Student: I have several states from a complete active space, and I want the second-order energy contributed by the determinants outside that space. Why can't I correct each state separately?

Lecturer: Because two states that couple to the same outside determinant can become coupled to each other at second order. We will derive a small matrix that contains this coupling, the effective Hamiltonian of multiconfigurational quasi-degenerate perturbation theory, MCQDPT2. Its one-state case is Hirao's multireference Møller–Plesset energy, MRMP2.

Student: Then give me the premises first.

Lecturer: There are four. First, H is the spin-free electronic Hamiltonian at fixed nuclei, nuclear repulsion included, in a finite set of real orthonormal orbitals. The orbitals are divided into inactive, active and virtual ones. The determinants B with all inactive orbitals doubly occupied and all virtual orbitals empty span the complete active space, or CAS. Every other determinant with the same number of electrons is called external and is labelled q.

Second, H has been diagonalised within the CAS, with real orthonormal eigenstates:

|a⟩ = Σ_B C_B(a)|B⟩,   ⟨a|H|b⟩ = E(a) δ_ab.   (1)

We select some of them as model states and reserve the labels a and b for these. P projects onto their span, and Q = 1 − P. The remaining CAS eigenstates are labelled c, so ⟨c|H|a⟩ = 0.

Third, each orbital is assigned an energy. Let D(a) be the spin-summed one-particle density matrix of state a, and d its average over the model states with fixed weights. With one-electron integrals h_pr and two-electron integrals (pr|mn), where p and r belong to the first electron, define

f_pr = h_pr + Σ_mn d_mn [(pr|mn) − ½(pm|nr)],   ε_p = f_pp.   (2)

The fourth premise concerns the denominators, and I will state it once they are defined.

Student: Which orbitals do you mean? The diagonal of f changes when I rotate them.

Lecturer: It does, so the orbitals are part of the specification of a calculation. One choice is to optimise them for the averaged CAS energy and then diagonalise f within each of the three classes. The steps below use orthonormality and fixed numbers ε_p, so they hold for this choice and for any other.

Student: Then I can write down the zeroth-order Hamiltonian myself. With n_p the number operator of orbital p, take G = Σ_p ε_p n_p, which is diagonal in determinants.

Lecturer: It is diagonal, and its eigenvalues are the sums of occupied orbital energies,

E⁰(B) = Σ_p ε_p n_p(B),   E⁰(q) = Σ_p ε_p n_p(q),   (3)

with occupations 0, 1 or 2. But apply it to a model state:

G|a⟩ = Σ_B C_B(a) E⁰(B)|B⟩.

This is a multiple of |a⟩ precisely when all determinants present in |a⟩ share one value of E⁰(B). We want to expand about the states |a⟩ whatever their coefficients, so they must be eigenstates of H₀, and G does not serve.

Student: What is left of G, then?

Lecturer: We keep it unchanged on the external determinants. Inside the CAS we keep its diagonal in the basis of CAS eigenstates:

H₀ = Σ_a |a⟩E⁰(a)⟨a| + Σ_c |c⟩E⁰(c)⟨c| + Σ_q |q⟩E⁰(q)⟨q|,   (4)

E⁰(a) = ⟨a|G|a⟩ = Σ_B C_B(a)² E⁰(B) = Σ_p ε_p D_pp(a),   (5)

and likewise for c. The last equality follows by inserting (3) and using D_pp(a) = ⟨a|n_p|a⟩ = Σ_B C_B(a)² n_p(B). The fourth premise is that no E⁰(a) equals any E⁰(c) or E⁰(q). The model states may be degenerate among themselves.

Student: You have thrown away ⟨a|G|b⟩ for a ≠ b. Haven't you changed the problem?

Lecturer: I have changed the partition. H is intact, because the perturbation is defined as V = H − H₀. From (1) and (4), its elements involving a model state are

⟨a|V|b⟩ = [E(a) − E⁰(a)] δ_ab,   ⟨c|V|a⟩ = 0,   ⟨q|V|a⟩ = ⟨q|H|a⟩.   (6)

Your objection does have a consequence. The diagonal of G depends on the basis in which it is taken, so H₀ is tied to the eigenstates (1). If two of them have the same CAS energy, their choice must be specified too.

Student: If two model states can be degenerate, how do you avoid dividing by their energy difference?

Lecturer: We decouple the model space as a whole from the rest and diagonalise inside it afterwards. Introduce H(λ) = H₀ + λV, with λ = 1 the physical problem, and split V into a block-diagonal and a block-crossing part:

V_D = PVP + QVQ,   V_X = PVQ + QVP.

Let S = λS₁ + λ²S₂ + … be real, antisymmetric and block-crossing, so that PSP = QSQ = 0. Then exp(S) is orthogonal, and

H′ = exp(−S) H(λ) exp(S)

is symmetric and has the eigenvalues of H(λ). We choose S so that the crossing blocks of H′ vanish order by order. The eigenvalues of the block PH′P are then eigenvalues of H(λ). This is Van Vleck's transformation.

Student: Why should S have no part inside the model space?

Lecturer: That is a convention. A further rotation within the model space would change the matrix PH′P without changing its eigenvalues, and the convention removes this freedom. Now use the commutator expansion

H′ = H(λ) + [H(λ), S] + ½[[H(λ), S], S] + …

and collect powers of λ:

order 0:  H₀
order 1:  V_D + V_X + [H₀, S₁]
order 2:  [H₀, S₂] + [V_D, S₁] + [V_X, S₁] + ½[[H₀, S₁], S₁].

A product of a block-diagonal and a crossing operator is crossing, and a product of two crossing operators is block-diagonal. The crossing part of order 1 therefore vanishes if

[H₀, S₁] = −V_X.   (7)

Let k stand for either c or q. The element of (7) between ⟨k| and |a⟩ reads [E⁰(k) − E⁰(a)]⟨k|S₁|a⟩ = −⟨k|V|a⟩, so

⟨k|S₁|a⟩ = ⟨k|V|a⟩/[E⁰(a) − E⁰(k)] = −⟨a|S₁|k⟩.   (8)

The fourth premise permits this division. No difference between two model energies appears in a denominator.

Student: Order 2 still contains S₂, and you haven't found it.

Lecturer: The crossing part of order 2 is [H₀, S₂] + [V_D, S₁]. Setting it to zero determines S₂ with the same denominators as in (8), so S₂ exists. Neither term has an element inside the model space. The other two terms are block-diagonal, and (7) combines them:

[V_X, S₁] + ½[−V_X, S₁] = ½[V_X, S₁].

Through second order, then,

PH′P = P(H₀ + λV_D + ½λ²[V_X, S₁])P.   (9)

By (6), the first two terms have the elements {E⁰(a) + λ[E(a) − E⁰(a)]} δ_ab, which become E(a) δ_ab at λ = 1. For the commutator, insert the states k:

⟨a|[V_X, S₁]|b⟩ = Σ_k (⟨a|V|k⟩⟨k|S₁|b⟩ − ⟨a|S₁|k⟩⟨k|V|b⟩).

By (8), the first product has the denominator E⁰(b) − E⁰(k). The second has the denominator E⁰(a) − E⁰(k), and the antisymmetry of S₁ cancels its minus sign.

Student: That sum includes the CAS states you didn't select. They may lie close to the model states.

Lecturer: Their numerators vanish, because ⟨c|V|a⟩ = 0. The external determinants remain, and for them V may be replaced by H. Calling the matrix (9) at λ = 1 K, we have

K(a,b) = E(a) δ_ab + ½ Σ_q ⟨a|H|q⟩⟨q|H|b⟩ (1/[E⁰(a) − E⁰(q)] + 1/[E⁰(b) − E⁰(q)]).   (10)

This is the MCQDPT2 effective Hamiltonian. It is real and symmetric, and its eigenvalues are the MCQDPT2 energies. A normalised eigenvector with components T_a defines the remixed reference state Σ_a T_a|a⟩. The four premises fix the expansion through λ²; truncating there and setting λ = 1 is the definition of the method.

Student: The average looks like a device for making the matrix symmetric. I would have taken the first-order correction to |b⟩ and projected V times that correction onto ⟨a|. That gives one denominator.

Lecturer: Let us compare. The correction is |b′⟩ = S₁|b⟩, and your matrix is

L(a,b) = ⟨a|V|b′⟩ = Σ_q ⟨a|H|q⟩⟨q|H|b⟩/[E⁰(b) − E⁰(q)].   (11)

The second-order part of (10) is ½[L(a,b) + L(b,a)]. Your corrected functions |a⟩ + λ|a′⟩ have the overlaps δ_ab + λ²N(a,b), where

N(a,b) = ⟨a′|b′⟩ = Σ_q ⟨a|H|q⟩⟨q|H|b⟩/([E⁰(a) − E⁰(q)][E⁰(b) − E⁰(q)]).

Putting the two reciprocals over a common denominator gives L(b,a) − L(a,b) = [E⁰(b) − E⁰(a)] N(a,b), and hence

½[L(a,b) + L(b,a)] = L(a,b) + ½[E⁰(b) − E⁰(a)] N(a,b).   (12)

The last term is an element of ½[N, H₀]. This is what you add at order λ² when you multiply your effective Hamiltonian by √(1 + λ²N) on the left and by its inverse on the right. The two matrices are thus related by a similarity transformation through second order, and the average comes from orthonormalising your functions.

Student: I still don't see Møller–Plesset denominators. Where are the orbital energy differences?

Lecturer: Expand the ket in determinants: ⟨q|H|b⟩ = Σ_B ⟨q|H|B⟩ C_B(b). By the Slater–Condon rules, ⟨q|H|B⟩ vanishes unless q arises from B by replacing one or two spin orbitals. For a replacement i → x, define Δε(B→q) = ε_x − ε_i. For i, j → x, y, define Δε(B→q) = ε_x + ε_y − ε_i − ε_j. Replacements among active orbitals alone stay inside the CAS and are excluded. The unchanged occupations cancel in (3), so E⁰(q) − E⁰(B) = Δε(B→q). Adding and subtracting E⁰(B) gives

E⁰(q) − E⁰(b) = Δε(B→q) + E⁰(B) − E⁰(b).   (13)

Equation (11) becomes

L(a,b) = −Σ_B C_B(b) Σ_q ⟨a|H|q⟩⟨q|H|B⟩/[Δε(B→q) + E⁰(B) − E⁰(b)],   (14)

where q runs over the external single and double replacements of B. Each denominator is an orbital energy difference plus the shift E⁰(B) − E⁰(b) of the parent determinant.

Student: But one q can be reached from different parents, with different Δε. Which denominator does it get?

Lecturer: The same one from every parent, since the left side of (13) does not contain B. The shift compensates for the change in Δε. Moreover, (5) and normalisation give

Σ_B C_B(b)² [E⁰(B) − E⁰(b)] = 0.

The shifts average to zero. Unless they all vanish for the determinants present in |b⟩, some are negative. A positive Δε therefore does not by itself secure the fourth premise. If a shift approaches −Δε while the coupling ⟨q|H|b⟩ stays finite and nonzero, K(b,b) diverges. Such a q is called an intruder state.

Student: And MRMP2 needs no separate derivation?

Lecturer: Select a single model state a. The other CAS states join the set c and drop out as before. The two reciprocals in (10) coincide, and K is the number

E_MRMP2(a) = E(a) − Σ_q ⟨q|H|a⟩²/[E⁰(q) − E⁰(a)].   (15)

That is Hirao's MRMP2 energy, with denominators given by (13). If all E⁰(q) lie above E⁰(a), the correction is negative or zero. If the CAS shrinks to one closed-shell Hartree–Fock determinant in canonical orbitals, (2) is the Fock matrix and the shift is zero. Brillouin's theorem then removes the single replacements, and (15) is the MP2 energy.

Student: So the diagonal of K consists of MRMP2 energies. What do I gain from the rest?

Lecturer: It does, provided the same orbitals and the same ε_p are used for all states. For two states, the roots of the characteristic equation of K are

E± = ½[K(1,1) + K(2,2)] ± √(¼[K(1,1) − K(2,2)]² + K(1,2)²).   (16)

Their sum equals the sum of the MRMP2 energies, but their separation is at least 2|K(1,2)|. The MRMP2 energies can coincide while the eigenvalues of K stay apart. And although ⟨1|H|2⟩ = 0, a nonzero K(1,2) remixes the CAS states.

Student: Show me a case in which that matters, with something to check it against.

Lecturer: Take a two-electron model of the lowest two ¹Σ⁺ states of the LiF molecule. It has three orthonormal σ orbitals: z on fluorine, s on lithium, and a correlating orbital v on fluorine. The orbitals z and s are active, v is virtual, and we keep them fixed. Each atomic core has charge +1, so one electron on each atom makes both neutral. All energy parameters are assumed, and the results are the model's.

At a distance R = 5 Å, the Coulomb energy of two elementary charges is γ = 2.880 eV. We take γ as the core repulsion and as the repulsion between electrons on different atoms, (zz|ss) = (ss|vv) = γ. The diagonal one-electron integrals are h_pp = η_p − γ, which includes attraction to the other core. The assumed values are

η_z = −16 eV,  η_s = −5 eV,  η_v = −8 eV,
h_zs = t = −0.1 eV,  h_sv = w = −0.2 eV,
(zz|zz) = (vv|vv) = U = 14 eV,  (ss|ss) = U′ = 5 eV,
(zz|vv) = J = 10 eV,  (zv|zv) = X = 4 eV.

Integrals not related to these by index symmetry are zero.

Student: Your formulas sum over determinants, but you want singlets.

Lecturer: The two determinants of an open-shell configuration with zero spin projection share one E⁰. We may therefore sum over their singlet and triplet combinations instead, and the triplet does not couple to a singlet because H is spin-free. Six singlets remain. The CAS contains the ionic |zz⟩, the covalent |zs⟩ and the reverse ionic |ss⟩. The external ones are |zv⟩, |sv⟩ and |vv⟩. The Slater–Condon rules give the diagonal elements

zz: 2η_z + U − γ
zs: η_z + η_s
ss: 2η_s + U′ − γ
zv: η_z + η_v + J + X − γ
sv: η_s + η_v
vv: 2η_v + U − γ

and the nonzero couplings

⟨zz|H|zs⟩ = ⟨zs|H|ss⟩ = √2 t,   ⟨zv|H|sv⟩ = t,
⟨ss|H|sv⟩ = ⟨sv|H|vv⟩ = √2 w,   ⟨zs|H|zv⟩ = w,   ⟨zz|H|vv⟩ = X.

Diagonalise the CAS block and select its lowest two states, with phases that make C_zz positive. The coefficients (C_zz, C_zs, C_ss) are

state 1: (0.550, 0.835, 0.009),   E(1) = -21.095 eV,
state 2: (0.835, -0.550, -0.006),   E(2) = -20.787 eV.

The lower state is mainly covalent. The occupations D_zz = 2C_zz² + C_zs² are 1.302 and 1.697, and D_ss = 2 − D_zz. With equal weights in d, equation (2) gives

ε_z = η_z − γ + ½U d_zz + γ d_ss = -6.940 eV,
ε_s = η_s − γ + ½U′ d_ss + γ d_zz = -2.310 eV,
ε_v = η_v − γ + (J − ½X) d_zz + γ d_ss = 2.560 eV.

From (5), E⁰(1) = -10.651 eV and E⁰(2) = -12.480 eV. The third CAS singlet has E⁰ = -4.621 eV. The external singlets zv, sv and vv have E⁰ = -4.380, 0.250 and 5.119 eV. All four lie above both model values, so the fourth premise holds.

Student: How large is the shift you insisted on?

Lecturer: For zz → vv, the orbital energy difference is 2(ε_v − ε_z) = 19.00 eV. The shift is -3.23 eV for state 1 and -1.40 eV for state 2. The denominators (13) are therefore 15.77 eV and 17.60 eV.

The three couplings of a model state are

⟨zv|H|a⟩ = w C_zs(a),   ⟨sv|H|a⟩ = √2 w C_ss(a),   ⟨vv|H|a⟩ = X C_zz(a).

Inserting them in (10) gives

K(1,1) = -21.406 eV,   K(2,2) = -21.422 eV,   K(1,2) = -0.439 eV.

We can compare with full configuration interaction (FCI), the diagonalisation of the whole 6 × 6 matrix. The two energies and their separation, in eV, are

CAS: -21.095 and -20.787, separation 0.308
MRMP2: -21.406 and -21.422, separation 0.016
MCQDPT2: -21.854 and -20.975, separation 0.879
FCI: -21.847 and -20.984, separation 0.863

Student: So correcting the states separately makes the separation worse than it was in the CAS.

Lecturer: Here it does: the MRMP2 separation is less than a tenth of the FCI one. The coupling X lowers the ionic configuration, which both CAS states contain. The diagonal of K shares that lowering between them at fixed composition, and K(1,2) lets the composition change. The weight of |zz⟩ is 0.30 in the lower CAS state and 0.96 in the remixed lower reference state. In the normalised CAS part of the lower FCI state it is 0.97. The lower state has turned from mainly covalent to mainly ionic.

The two MRMP2 energies cross twice as the atoms are pulled apart, whereas the MCQDPT2 energies stay apart and follow the FCI curves through an avoided crossing. The plot shows all three pairs against R, which enters through γ, with the assumed parameters held fixed. Our distance of 5 Å lies near the first MRMP2 crossing, and MCQDPT2 agrees with FCI more closely there than at most other distances.

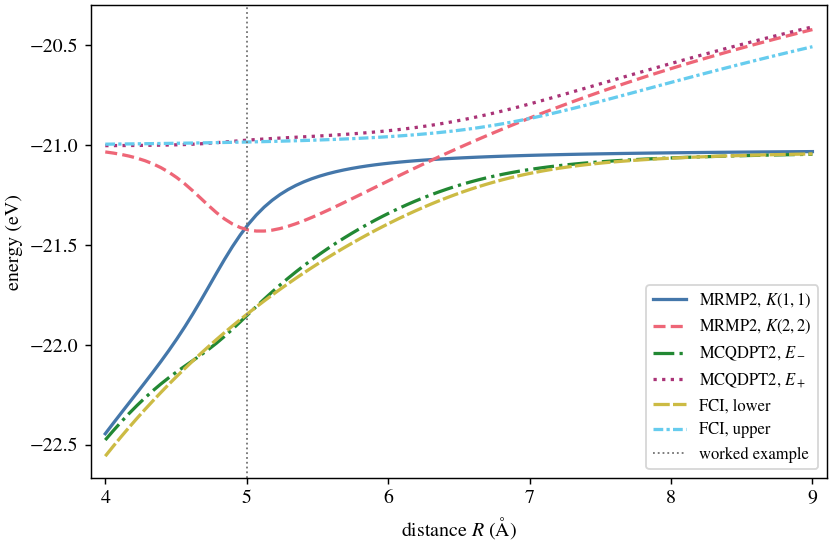

Student: The agreement at λ = 1 could be an accident of your parameters. Can you check the off-diagonal formula itself?

Lecturer: Yes, at small λ. The block P exp(S) P contains the even powers of S, so it is symmetric, and it is positive definite for small λ. The projections onto the model space of the two corresponding eigenvectors of H(λ) are this block times the orthonormal eigenvectors of PH′P. Löwdin's symmetric orthonormalisation of the projections removes the positive definite factor and returns those eigenvectors. Together with the two eigenvalues, they rebuild PH′P without any expansion. At λ = 0.001, its off-diagonal element divided by λ² is -0.439 eV, and equation (10) gives -0.439 eV.